\section*{Effective charges from the energy moments after a sudden charge change}

\subsection*{Model and data}

One K electron of an atom is removed at $t=0$. The other, the spectator, is modelled as a nonrelativistic electron bound to a fixed point charge that jumps instantaneously from $Z>0$ to $Z'=Z+\delta>0$. We read $Z'$ as the nuclear charge and $\delta$ as the screening by the removed electron. Formulas use Hartree atomic units, $E_h=27.211$ eV. The jump leaves the 1s radial function $R$ unchanged, while the Hamiltonian becomes $H'$:
\begin{equation}
R=2Z^{3/2}e^{-Zr},\qquad H'=-\tfrac12\nabla^2-\frac{Z'}{r}.
\end{equation}
The final energy $E$ counts from the ionisation threshold of $H'$. The excitation energy is $\omega=E+Z'^2/2$.

The following data are made for the exercise and rounded, as a calculation of the whole final spectrum, including the line $\omega=0$, would yield them. Their standard uncertainties are taken as independent.
\begin{center}
\begin{tabular}{ll}
mean of $\omega$ & $\varepsilon=(1.225\pm0.004)$ eV\\
standard deviation of $\omega$ & $\sigma=(103.7\pm0.3)$ eV\\
probability of leaving 1s & $Q=(0.0409\pm0.0002)\,\%$
\end{tabular}
\end{center}
Find $Z$, $Z'$ and $\delta$, including its sign, with uncertainties. Find also the bias caused by cutting off the spectrum.

\subsection*{Moments by closure}

The old eigenvalue equation gives
\begin{equation}\label{eq:act}
H'R=\left(-\frac{Z^2}{2}-\frac{\delta}{r}\right)R .
\end{equation}
This function is square integrable. Closure over the bound and continuum states of $H'$ therefore yields $\langle E\rangle=\langle R|H'R\rangle$ and $\langle E^2\rangle=\|H'R\|^2$. With $\langle 1/r\rangle=Z$ and $\langle 1/r^2\rangle=2Z^2$,
\begin{equation}\label{eq:mom}
\langle E\rangle=\frac{Z^2}{2}-ZZ',\qquad
\varepsilon=\frac{\delta^2}{2},\qquad
\sigma^2=Z^2\delta^2 .
\end{equation}
The overlap of the old and new 1s states is $8(ZZ')^{3/2}/(Z+Z')^3$, so
\begin{equation}\label{eq:Q}
Q=1-(1-x^2)^3,\qquad x=\frac{\delta}{2Z+\delta}.
\end{equation}

\subsection*{Inversion and errors}

Equation \eqref{eq:mom} has two solutions:
\begin{equation}\label{eq:inv}
\delta=\pm\sqrt{2\varepsilon},\qquad Z=\frac{\sigma}{\sqrt{2\varepsilon}} .
\end{equation}
Errors are propagated to first order. On either branch
\begin{equation}\label{eq:diff}
\frac{d\delta}{\delta}=\frac{d\varepsilon}{2\varepsilon},\qquad
\frac{dZ}{Z}=\frac{d\sigma}{\sigma}-\frac{d\varepsilon}{2\varepsilon},\qquad
dZ'=Z\frac{d\sigma}{\sigma}-(Z-\delta)\frac{d\varepsilon}{2\varepsilon}.
\end{equation}
Write $u$ for a standard uncertainty, $a=u_\varepsilon/\varepsilon$ and $b=u_\sigma/\sigma$. Independent terms add in quadrature:
\begin{equation}
u_\delta=\frac{|\delta|a}{2},\qquad
u_Z=Z\sqrt{b^2+\frac{a^2}{4}},\qquad
u_{Z'}=\sqrt{Z^2b^2+\frac{(Z-\delta)^2a^2}{4}} .
\end{equation}
The shared dependence on $\varepsilon$ gives $\operatorname{cov}(Z,\delta)=-Z\delta a^2/4$.

The third datum selects the branch. Inserting \eqref{eq:inv} in \eqref{eq:Q} gives $x_\pm=\varepsilon/(\varepsilon\pm\sigma)$, hence $dx=x(1-x)(d\varepsilon/\varepsilon-d\sigma/\sigma)$. The predictions $Q_\pm$ thus have uncertainties
\begin{equation}
u_\pm=6x_\pm^2(1-x_\pm^2)^2\,|1-x_\pm|\sqrt{a^2+b^2}.
\end{equation}
Numerically,
\begin{equation}
Q_+=(0.0409\pm0.0004)\,\%,\qquad
Q_-=(0.0429\pm0.0004)\,\% .
\end{equation}
In units of $(u_Q^2+u_\pm^2)^{1/2}$ they miss the datum by $0.03$ and $4.6$. We keep $\delta>0$:
\begin{equation}
\delta=0.3001\pm0.0005,\qquad
Z=12.70\pm0.04,\qquad
Z'=13.00\pm0.04.
\end{equation}
The correlation coefficient of $Z$ and $\delta$ is $-0.49$. The nuclear charge identifies aluminium. The data were generated with $Z'=13$ and an assumed Slater screening of $0.30$; both model parameters are recovered within one standard uncertainty.

\subsection*{Shake-off tail}

Only s states are populated. Put $E=k^2/2$, $\eta=Z'/k$ and $\theta=\arctan(k/Z)$. The energy-normalised Coulomb s wave is
\begin{equation}
R_E=Ce^{-ikr}\,{}_1F_1(1+i\eta;2;2ikr),\qquad C^2=\frac{4Z'}{1-e^{-2\pi\eta}} .
\end{equation}
Projecting \eqref{eq:act} on it gives $(E+Z^2/2)\langle R_E|R\rangle=-\delta\langle R_E|r^{-1}|R\rangle$. For $\operatorname{Re}p>\max(0,\operatorname{Re}\lambda)$, on the principal branch,
\begin{equation}
\int_0^\infty re^{-pr}\,{}_1F_1(\mu;2;\lambda r)\,dr=p^{-2}(1-\lambda/p)^{-\mu}.
\end{equation}
With $p=Z+ik$, $\lambda=2ik$ and $\mu=1+i\eta$ this equals $e^{-2\eta\theta}/(Z^2+k^2)$. The probability per unit energy is then
\begin{equation}\label{eq:w}
w(E)=|\langle R_E|R\rangle|^2=\frac{64Z^3Z'\delta^2\,e^{-4\eta\theta}}{(1-e^{-2\pi\eta})(Z^2+k^2)^4}.
\end{equation}
For $k\gg Z,Z'$,
\begin{equation}
w\simeq AE^{-7/2},\qquad A=\frac{2\sqrt2}{\pi}Z^3\delta^2=\frac{2\sigma^3}{\pi\sqrt\varepsilon}.
\end{equation}
The data predict $A=(166.1\pm1.5)\,E_h^{5/2}$, where $u_A/A=(9b^2+a^2/4)^{1/2}$. Being even in $\delta$, $A$ cannot select the branch.

A moment of positive order $j$ is finite if and only if $j<5/2$: the third and higher moments diverge. For $N$ independently counted events the sample mean has the finite error $\sigma/\sqrt N$. The variance of the sample variance contains the fourth moment and is infinite.

\subsection*{Bias from a cutoff}

Let the sums for $\langle\omega\rangle$ and $\langle\omega^2\rangle$ stop at $E_c=k_c^2/2$, without renormalising the probabilities. For $j=1,2$ they lose
\begin{equation}
L_j=\int_{E_c}^\infty\omega^jw\,dE\simeq\frac{A\,E_c^{\,j-5/2}}{5/2-j},
\end{equation}
the last form holding for $k_c\gg Z,Z'$. The apparent data are
\begin{equation}
\varepsilon_c=\varepsilon-L_1,\qquad \sigma_c^2=\sigma^2+\varepsilon^2-L_2-\varepsilon_c^2 .
\end{equation}
By \eqref{eq:diff}, the leading biases for $k_c\to\infty$ are
\begin{equation}
\frac{\delta_c-\delta}{\delta}\simeq-\frac{16}{3\pi}\left(\frac{Z}{k_c}\right)^3,\qquad
\frac{Z_c-Z}{Z}\simeq-\frac{4}{\pi}\frac{Z}{k_c}.
\end{equation}
For finite cutoffs, integrate the full spectrum \eqref{eq:w} with the inferred charges and insert $\varepsilon_c$ and $\sigma_c$ in \eqref{eq:inv}:
\begin{center}
\begin{tabular}{ccccc}
$E_c$ (keV) & $\varepsilon_c$ (eV) & $\sigma_c$ (eV) & $\delta_c$ & $Z_c$\\ \hline
10 & 1.088 & 63.0 & 0.283 & 8.19\\
40 & 1.195 & 78.8 & 0.296 & 9.78
\end{tabular}
\end{center}
At the higher cutoff the screening is too low by 1.2\,\% and the initial charge by 23\,\%. Both biases exceed the propagated uncertainties, so moments from such a window need the corrections $L_1$ and $L_2$ before \eqref{eq:inv} is applied.

The ratios $\delta_c/\delta$ and $Z_c/Z$ of the apparent charges to their full-spectrum values are plotted against the cutoff $E_c$ for $Z=12.70$ and $\delta=0.3001$, both from the spectrum \eqref{eq:w} and from the leading biases for $k_c\to\infty$. The screening recovers quickly, its bias falling as $E_c^{-3/2}$ at large cutoffs, whereas the bias of $Z$ falls only as $E_c^{-1/2}$. The leading forms overestimate both biases at the tabulated cutoffs and approach the full curves as $E_c$ grows.

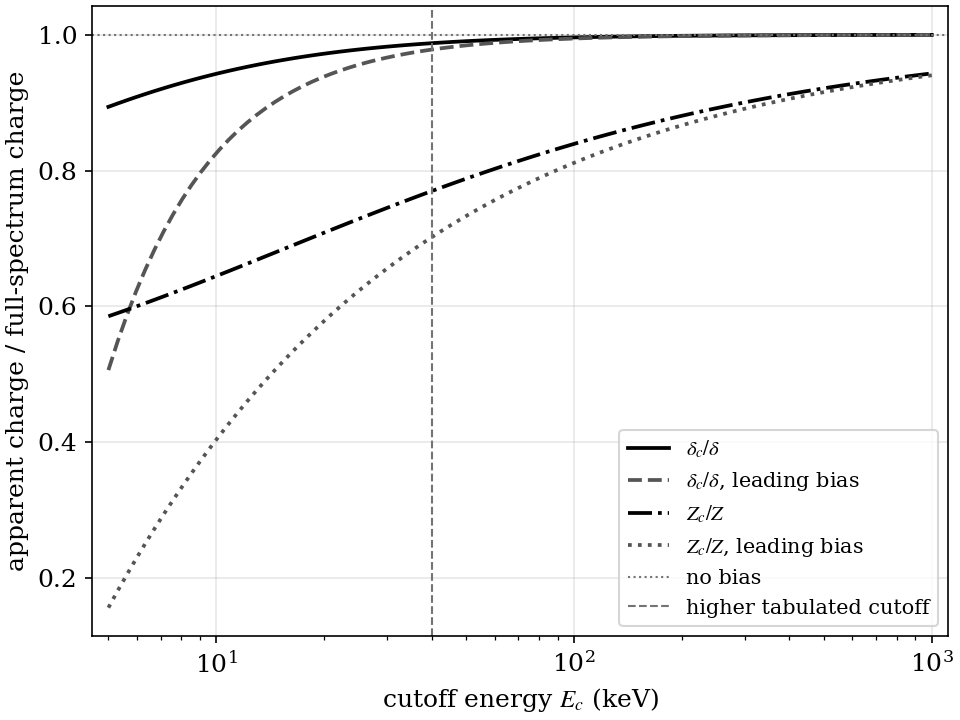

